# Scalar and tensor polarisabilities of alkali levels

To second order, a static electric field of strength $F$ along $z$ shifts the sublevel $M$ of an atomic level of angular momentum $J$ by

$$\Delta E_M=-\frac{F^2}{2}\left[\alpha_0+\alpha_2\,\frac{3M^2-J(J+1)}{J(2J-1)}\right],\tag{1}$$

where the second term is absent for $J<1$. The comments below derive (1), give the scalar polarisability $\alpha_0$ and the tensor polarisability $\alpha_2$ as sums over levels, and express the D-line contribution to $\alpha_0$ of an alkali ground level through the D-line lifetimes.

## Beside the premises

**1. What is assumed.** Four premises fix the range of validity of (1).

- The nucleus is fixed and its spin is left out. The field-free Hamiltonian $H_0$ commutes with the total electronic angular momentum $\mathbf J$ and with parity.
- The level considered is bound and has the states $|\gamma JM\rangle$, where $\gamma$ stands for all other labels. It has energy $E$, a definite parity, and no degeneracy beyond the $2J+1$ values of $M$.
- The field is uniform and adds $V=-Fd_z$ to $H_0$. The dipole operator is $\mathbf d=-e\sum_i\mathbf r_i$, summed over the electrons, with $e>0$.
- The shift is the Rayleigh–Schrödinger series taken through order $F^2$. Each matrix element of $V$ to another level is small compared with the separation from that level. The second-order shifts and couplings are small compared with the separations from levels of the same parity, including a fine-structure partner.

Units are SI, and angular momenta are measured in units of $\hbar$. Primes mark another level, and $\Delta'=E'-E$ is positive when that level lies higher. A sum over primed levels includes the integral over the continuum.

**2. Which reduced matrix element is meant.** The spherical components of the dipole are $d_0=d_z$ and $d_{\pm1}=\mp(d_x\pm id_y)/\sqrt2$. With Condon–Shortley phases, we write the Wigner–Eckart theorem as

$$\langle\gamma'J'M'|d_q|\gamma JM\rangle=(-1)^{J'-M'}\begin{pmatrix}J'&1&J\\-M'&q&M\end{pmatrix}\langle\gamma'J'\|d\|\gamma J\rangle.\tag{2}$$

The same form, with $K$ in place of 1, serves for a tensor of rank $K$. The 3j symbol in (2) vanishes unless $M'=M+q$ and the numbers $J',1,J$ obey the triangle rule. For an allowed $J'$, its squares summed over $M$ and $q$ at fixed $M'$ give $1/(2J'+1)$. A further sum over $M'$ gives 1, so the line strength is

$$S'\equiv|\langle\gamma'J'\|d\|\gamma J\rangle|^2=\sum_{M,M',q}|\langle\gamma'J'M'|d_q|\gamma JM\rangle|^2.\tag{3}$$

If the theorem is written with a bare Clebsch–Gordan coefficient $\langle JM;1q|J'M'\rangle$ instead, the squared reduced element is $S'/(2J'+1)$. All prefactors below belong to convention (2).

**3. What happens when bra and ket change places.** Since $\mathbf d$ is Hermitian, $d_q^\dagger=(-1)^qd_{-q}$. Apply (2) to both sides of this relation. The two 3j symbols differ by an exchange of the outer columns and a reversal of all projections. Each operation gives the factor $(-1)^{J+J'+1}$, so the symbols are equal. The remaining phases combine to

$$\langle\gamma J\|d\|\gamma'J'\rangle=(-1)^{J-J'}\langle\gamma'J'\|d\|\gamma J\rangle^*.\tag{4}$$

The line strength is therefore the same in both directions, while the product of the two reduced elements is $(-1)^{J-J'}S'$.

## Beside the perturbation series

**4. Why no term is linear in the field.** Inversion changes the sign of $d_z$. It multiplies two states of the same level by the same parity factor, whose square is 1. Any matrix element of $d_z$ inside the level thus equals its own negative and is zero. With $P$ the projector on the level, $PVP=0$, and the first-order shift vanishes for every combination of sublevels. The same argument shows that the primed levels reached by $d_z$ have the opposite parity.

**5. Why the degeneracy does no harm.** Expand a perturbed state as $\psi_0+\psi_1+\psi_2+\dots$, with $\psi_0$ normalised and inside the level. The first two orders of the Schrödinger equation are

$$(H_0-E)\psi_1=Fd_z\psi_0,\qquad (H_0-E)\psi_2-Fd_z\psi_1=\Delta E\,\psi_0.$$

Outside the level, the inverse of $H_0-E$ is

$$G=\sum_{\gamma'J'M'}\frac{|\gamma'J'M'\rangle\langle\gamma'J'M'|}{\Delta'}.$$

The first equation gives $\psi_1=FGd_z\psi_0$, up to a part inside the level. Apply $P$ to the second equation. The term in $\psi_2$ drops out because $P(H_0-E)=0$, and the undetermined part of $\psi_1$ drops out because $Pd_zP=0$. What remains is an eigenvalue problem of dimension $2J+1$:

$$-F^2\,Pd_zGd_zP\,\psi_0=\Delta E\,\psi_0.\tag{5}$$

The operator $G$ is a sum of projectors on whole multiplets, so it commutes with rotations. The operator $d_z$ commutes with $J_z$. The matrix in (5) therefore commutes with $J_z$, and since each $M$ occurs once in the level, it is diagonal in $M$. Choosing the quantisation axis along the field has solved the degenerate problem.

**6. Where the factor 1/2 comes from.** Define the polarisability of a sublevel by its induced dipole, $\langle d_z\rangle=\alpha(M)F$ to first order. The first-order state gives $\langle d_z\rangle=2\,\mathrm{Re}\langle\psi_0|d_z|\psi_1\rangle$, with one equal contribution from the bra and one from the ket. Comparison with (5) yields

$$\alpha(M)=2\langle\gamma JM|d_zGd_z|\gamma JM\rangle,\qquad \Delta E_M=-\tfrac12\alpha(M)F^2.\tag{6}$$

Now insert $G$ and use (2). Because $q=0$, the sum over $M'$ reduces to the term $M'=M$:

$$\alpha(M)=2\sum_{\gamma'J'}\frac{S'}{\Delta'}\,w_{J'}(M),\qquad w_{J'}(M)=\begin{pmatrix}J'&1&J\\-M&0&M\end{pmatrix}^2.\tag{7}$$

## Beside the dependence on M

**7. Why two constants describe all sublevels.** The triangle rule leaves at most three values of $J'$. The closed forms of the 3j symbols with one entry equal to 1 give

$$w_{J+1}=\frac{(J+1)^2-M^2}{(J+1)(2J+1)(2J+3)},$$

$$w_J=\frac{M^2}{J(J+1)(2J+1)},\qquad w_{J-1}=\frac{J^2-M^2}{J(2J-1)(2J+1)}.$$

The second exists for $J\ge\tfrac12$ and the third for $J\ge1$. Each weight is a constant plus a multiple of $M^2$, so the same is true of $\alpha(M)$, however many levels contribute. In particular, $M$ and $-M$ have the same shift.

**8. Where the prefactor of the scalar part comes from.** The traces of $J_x^2$, $J_y^2$ and $J_z^2$ over the level are equal by rotational symmetry, and they add up to $(2J+1)J(J+1)$. The mean of $M^2$ is therefore $J(J+1)/3$, and

$$Q=3M^2-J(J+1)$$

has mean zero. Substitute $M^2=[J(J+1)+Q]/3$ in the weights. The three numerators become

$$\frac{(J+1)(2J+3)-Q}{3},\qquad\frac{J(J+1)+Q}{3},\qquad\frac{J(2J-1)-Q}{3}.$$

In each case the part without $Q$ cancels the denominator except for the factor $2J+1$. All three weights thus have the same mean, $1/[3(2J+1)]$. Defining $\alpha_0$ as the mean of $\alpha(M)$ over the sublevels, we obtain from (7)

$$\boxed{\alpha_0=\frac{2}{3(2J+1)}\sum_{\gamma'J'}\frac{|\langle\gamma'J'\|d\|\gamma J\rangle|^2}{E'-E}}\tag{8}$$

The centre of gravity of the level moves by $-\alpha_0F^2/2$. Higher levels add to $\alpha_0$ and lower levels subtract from it, so a ground level has no negative term.

**9. Why the denominator is $J(2J-1)$.** This is the value of $Q$ at $M=J$. For $J\ge1$ we fix the normalisation of the tensor part by $\alpha(J)=\alpha_0+\alpha_2$, which makes $Q/[J(2J-1)]$ the function that multiplies $\alpha_2$. The numerators of comment 8 then give

$$w_{J'}(M)=\frac{1}{3(2J+1)}\left[1+t_{J'}\frac{Q}{J(2J-1)}\right],$$

with

$$t_{J-1}=-1,\qquad t_J=\frac{2J-1}{J+1},\qquad t_{J+1}=-\frac{J(2J-1)}{(J+1)(2J+3)}.$$

Putting these weights into (7) and (6) proves (1), with

$$\alpha_2=\frac{2}{3(2J+1)}\sum_{\gamma'J'}t_{J'}\frac{S'}{\Delta'}.\tag{9}$$

The tensor polarisability contains the same terms as the scalar one, each multiplied by a rational number fixed by $J$ and $J'$.

## Beside the recoupling

**10. What is being recoupled.** In (7) each dipole factor is coupled to the level separately, through the intermediate $J'$. The other order couples the two dipole factors to each other first. Since $G$ is a scalar, $G\mathbf d$ is a vector operator, and its product with $\mathbf d$ splits into tensors $T^{(K)}$ of rank $K=0,1,2$. Their zero components are

$$T^{(K)}_0=\sum_q\langle1\,q;1\,{-q}|K\,0\rangle\,d_qGd_{-q}.$$

The orthogonality of the Clebsch–Gordan coefficients inverts this relation. The coefficients $\langle10;10|K0\rangle$ are $-1/\sqrt3$, $0$ and $\sqrt{2/3}$ for $K=0,1,2$, so

$$d_zGd_z=-\frac{1}{\sqrt3}\,T^{(0)}_0+\sqrt{\frac23}\,T^{(2)}_0.\tag{10}$$

The rank-1 tensor, whose diagonal elements are proportional to $M$, is missing because its coefficient is zero.

**11. Where the 6j symbol and its phase come from.** For two vector operators $\mathbf A$ and $\mathbf B$ acting on the same system, Racah's theorem on tensor products states

$$\langle\gamma J\|[A\otimes B]^{(K)}\|\gamma J\rangle=(-1)^{2J+K}\sqrt{2K+1}\sum_{\gamma'J'}\begin{Bmatrix}1&1&K\\J&J&J'\end{Bmatrix}\langle\gamma J\|A\|\gamma'J'\rangle\langle\gamma'J'\|B\|\gamma J\rangle.$$

Take $\mathbf A=\mathbf d$ and $\mathbf B=G\mathbf d$. The operator $G$ supplies $1/\Delta'$, and by (4) the product of reduced dipole elements is $(-1)^{J-J'}S'$. The total exponent of $-1$ is $K+3J-J'$. It differs from $K+J+J'$ by $2(J-J')$, which is even because $J-J'$ is an integer. Hence, for integer and half-integer $J$ alike,

$$\langle\gamma J\|T^{(K)}\|\gamma J\rangle=\sqrt{2K+1}\sum_{\gamma'J'}(-1)^{K+J+J'}\begin{Bmatrix}1&1&K\\J&J&J'\end{Bmatrix}\frac{S'}{\Delta'}.\tag{11}$$

**12. How rank 0 returns the scalar part.** For $K=0$ the 6j symbol is $(-1)^{1+J+J'}/\sqrt{3(2J+1)}$. As $J+J'$ is an integer, the phases in (11) multiply to $-1$. The Wigner–Eckart theorem for a scalar adds the factor $1/\sqrt{2J+1}$, so

$$\langle\gamma JM|T^{(0)}_0|\gamma JM\rangle=-\frac{1}{\sqrt3\,(2J+1)}\sum_{\gamma'J'}\frac{S'}{\Delta'}.$$

Multiplication by $-1/\sqrt3$ from (10) and by 2 from (6) reproduces (8).

**13. How rank 2 gives the tensor part.** For $K=2$ and $J\ge1$, the factor in the Wigner–Eckart theorem is

$$(-1)^{J-M}\begin{pmatrix}J&2&J\\-M&0&M\end{pmatrix}=\frac{Q}{\sqrt{J(J+1)(2J-1)(2J+1)(2J+3)}}.$$

To read off $\alpha_2$, set $M=J$, so that $Q=J(2J-1)$. The numerical factors are 2 from (6), $\sqrt{2/3}$ from (10) and $\sqrt5$ from (11), and their product is $\sqrt{40/3}$. Therefore

$$\boxed{\alpha_2=\sqrt{\frac{40J(2J-1)}{3(J+1)(2J+1)(2J+3)}}\sum_{\gamma'J'}(-1)^{J+J'}\begin{Bmatrix}1&1&2\\J&J&J'\end{Bmatrix}\frac{S'}{\Delta'}}\tag{12}$$

Equations (9) and (12) give the coefficient of the same function of $M$ for arbitrary values of $S'/\Delta'$, so they agree term by term. For $J=\tfrac32$ the square root is $\sqrt{2/3}$, and the 6j symbols for $J'=\tfrac12,\tfrac32,\tfrac52$ are $-\sqrt6/12$, $-\sqrt6/15$ and $-\sqrt6/60$. With the phases $+,-,+$, the coefficients of $S'/\Delta'$ become $-\tfrac16$, $\tfrac2{15}$ and $-\tfrac1{30}$. These are the values $t_{J'}/6$ required by (9).

**14. What the formula means for $J<1$.** For $J=0$ and $J=\tfrac12$ both $Q$ and $J(2J-1)$ are zero, so the fraction in (1) is undefined. Equation (10) still holds. A rank-2 tensor has no matrix element inside a level unless $J,2,J$ obey the triangle rule, which requires $2J\ge2$. The tensor term therefore vanishes for $J<1$, and we set $\alpha_2=0$. The weights confirm this: for $J=\tfrac12$ both allowed weights are $\tfrac16$ for either sign of $M$, and the level moves without splitting.

**15. What changes when the field is not along z.** Inside the level, $M^2$ is the eigenvalue of $J_z^2$. Since $H_0$ is invariant under rotations, a field along the unit vector $\mathbf n$ replaces $J_z$ by $\mathbf n\cdot\mathbf J$. For $J\ge1$ the operator in (5) becomes

$$-\frac{F^2}{2}\left[\alpha_0+\alpha_2\,\frac{3(\mathbf n\cdot\mathbf J)^2-J(J+1)}{J(2J-1)}\right].$$

Its eigenvalues are again (1), with $M$ the projection on the field direction.

## Beside the alkali levels

**16. Which levels enter.** We now model an alkali atom as one electron outside a rigid spherical core:

$$H_0=\frac{p^2}{2m_e}+U(r)+\xi(r)\,\mathbf l\cdot\mathbf s.\tag{13}$$

Here $U$ is a local potential, $\xi$ is the spin–orbit function, and $\mathbf l$ and $\mathbf s$ are the orbital and spin angular momenta. We take $U$ to bind no core levels, so that the ground level, labelled $ns_{1/2}$ after the valence shell of the atom, is the lowest level of (13). The dipole changes $l$ by $\pm1$. Let $X(l_{J'})$ be the sum of $S'/\Delta'$ over one series of intermediate levels, evaluated for the level named on the left below. Equations (8) and (9) give

$$\alpha_0(s_{1/2})=\tfrac13\left[X(p_{1/2})+X(p_{3/2})\right],\qquad\alpha_0(p_{1/2})=\tfrac13\left[X(s_{1/2})+X(d_{3/2})\right],$$

$$\alpha_0(p_{3/2})=\tfrac16\left[X(s_{1/2})+X(d_{3/2})+X(d_{5/2})\right],$$

$$\alpha_2(p_{3/2})=-\tfrac16X(s_{1/2})+\tfrac2{15}X(d_{3/2})-\tfrac1{30}X(d_{5/2}).$$

The two levels with $J=\tfrac12$ have no tensor part. For $p_{3/2}$ the fraction in (1) is $+1$ at $|M|=\tfrac32$ and $-1$ at $|M|=\tfrac12$. That level splits into two pairs, with $\Delta E_{3/2}-\Delta E_{1/2}=-\alpha_2F^2$.

**17. How a lifetime supplies a line strength.** Let the primed level lie higher by $\Delta'=\hbar\omega$. In the electric-dipole approximation, the golden rule gives the rate of spontaneous emission in free space from one upper sublevel to the whole lower level:

$$A=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\sum_{M,q}|\langle\gamma'J'M'|d_q|\gamma JM\rangle|^2=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\,\frac{S'}{2J'+1}.$$

The last step uses the sum at fixed $M'$ from comment 2, so the statistical weight here is that of the upper level. Let $\tau$ be the decay time of the upper population and $b$ the fraction of decays that end on the lower level. Then $A=b/\tau$ and

$$S'=\frac{3\pi\varepsilon_0\hbar c^3\,(2J'+1)\,b}{\omega^3\tau}.\tag{14}$$

By (8), this line contributes to the scalar polarisability of the lower level the amount

$$\delta\alpha_0=2\pi\varepsilon_0c^3\,\frac{2J'+1}{2J+1}\,\frac{b}{\omega^4\tau}.\tag{15}$$

Three powers of $\omega$ come from the emission rate and the fourth from the energy denominator.

**18. Why one D line counts twice.** The D$_1$ and D$_2$ lines join the ground level $ns_{1/2}$ to $np_{1/2}$ and $np_{3/2}$; we label them 1 and 2. The ratio of statistical weights in (15) is 1 for the first and 2 for the second. With $b=1$ for both and the vacuum wavelengths $\lambda_i=2\pi c/\omega_i$, their joint contribution $\alpha_D$ is given by

$$\frac{\alpha_D}{4\pi\varepsilon_0}=\frac{1}{32\pi^4c}\left(\frac{\lambda_1^4}{\tau_1}+\frac{2\lambda_2^4}{\tau_2}\right).\tag{16}$$

**19. How much the two lines can leave out.** In (13), $U$ commutes with $z$. The spin–orbit term is linear in momentum, so its commutator with $z$ contains no momentum and commutes with $z$ in turn. The kinetic energy then gives $[z,[H_0,z]]=\hbar^2/m_e$. Take the expectation value in a ground sublevel and insert a complete set of states:

$$2\sum_{\gamma'J'}\Delta'\,|\langle\gamma'J'M|z|\gamma JM\rangle|^2=\frac{\hbar^2}{m_e}.$$

By comment 14, each squared element is $S'/(6e^2)$. This relation and (8) can thus be written in terms of oscillator strengths $f'$:

$$f'=\frac{m_e\Delta'S'}{3\hbar^2e^2},\qquad\sum f'=1,\qquad\alpha_0=\frac{e^2\hbar^2}{m_e}\sum\frac{f'}{\Delta'^2}.\tag{17}$$

Since $ns_{1/2}$ is the lowest level of (13), no $f'$ is negative, and the levels outside the D lines share the strength $1-f_1-f_2$. If all of them lie at least $\Delta_{\min}$ above the ground level, replacing their denominators by $\Delta_{\min}^2$ cannot decrease the sum. Hence

$$\alpha_D\le\alpha_0\le\alpha_D+\frac{e^2\hbar^2}{m_e}\,\frac{1-f_1-f_2}{\Delta_{\min}^2}.\tag{18}$$

## Numerical illustration: the 3s level of a sodium-like model

**20. The inputs.** Take a model atom of the form (13) with a $3s_{1/2}$ ground level. Its assumed wavelengths are 590 nm for D$_1$ and 589 nm for D$_2$. The assumed lifetimes are 16 ns for $3p_{1/2}$ and 16 ns for $3p_{3/2}$, with an assumed branching fraction $b=$ 1 for both. All other excited levels are assumed to lie at least $\Delta_{\min}=$ 3 eV above the ground level. The results belong to this model and are not measured properties of sodium.

**21. The polarisability.** Equations (14), (17) and (15) give the table. One atomic unit (a.u.) of polarisability is $4\pi\varepsilon_0a_0^3$, where $a_0$ is the Bohr radius.

| Line | $\hbar\omega$ (eV) | $\sqrt{S'}$ ($ea_0$) | $f'$ | $\delta\alpha_0$ (a.u.) |
|---|---|---|---|---|
| D$_1$ | 2.101 | 3.56 | 0.326 | 54.7 |
| D$_2$ | 2.105 | 5.02 | 0.650 | 108.6 |

Their sum is $\alpha_D=$ 163.3 a.u., which corresponds to the volume 24.2 Å$^3$ in (16). The strength left for all other levels is 0.024. By (18) they add at most 2.0 a.u., or 1.2 per cent of $\alpha_D$. The model's $\alpha_0$ therefore lies between 163.3 and 165.3 a.u., and its $\alpha_2$ is zero because $J=\tfrac12$.

How much does this range depend on the assumed $\Delta_{\min}$? The plot shows the two bounds in (18) against $\Delta_{\min}$, with the D-line wavelengths and lifetimes held fixed, so that $\alpha_D=$ 163.3 a.u. and $1-f_1-f_2=$ 0.024 throughout. The gap that contains $\alpha_0$ closes as $1/\Delta_{\min}^2$, and even if the other levels began at the D$_2$ energy of 2.105 eV, they would add at most 2.4 per cent to $\alpha_D$.

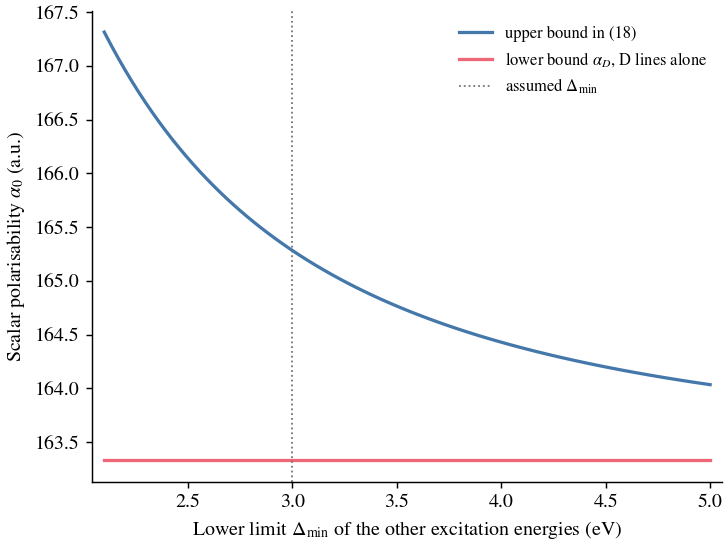

**22. The shift.** In a field of 100 kV/cm, (1) lowers both 3s sublevels by the same amount, with $|\Delta E|/h$ between 203.2 and 205.6 MHz. The smallest excitation energy is $\hbar\omega_1$, so the weight of the admixed states obeys

$$\|FGd_z\psi_0\|^2=F^2\sum\frac{S'}{6\Delta'^2}\le\frac{\alpha_0F^2}{2\hbar\omega_1}.$$

The right side is at most 4.0 × 10⁻⁷, so the admixture is small, as comment 1 requires.

**23. The same line seen from above.** For the $3p_{3/2}$ level, 3s is an intermediate level with the same line strength $S_2$ and with $\Delta'=-\hbar\omega_2$. By comment 16, this one term contributes $-S_2/(6\hbar\omega_2)=$ -54.3 a.u. to $\alpha_0$ and the opposite amount, 54.3 a.u., to $\alpha_2$. At $|M|=\tfrac32$ the two cancel, in agreement with the absence of a 3s sublevel of that $M$. At $|M|=\tfrac12$ they combine to -108.6 a.u., the negative of the D$_2$ entry in the table. The D$_2$ coupling thus raises the $|M|=\tfrac12$ sublevels of $3p_{3/2}$ by as much as it lowers the ground level.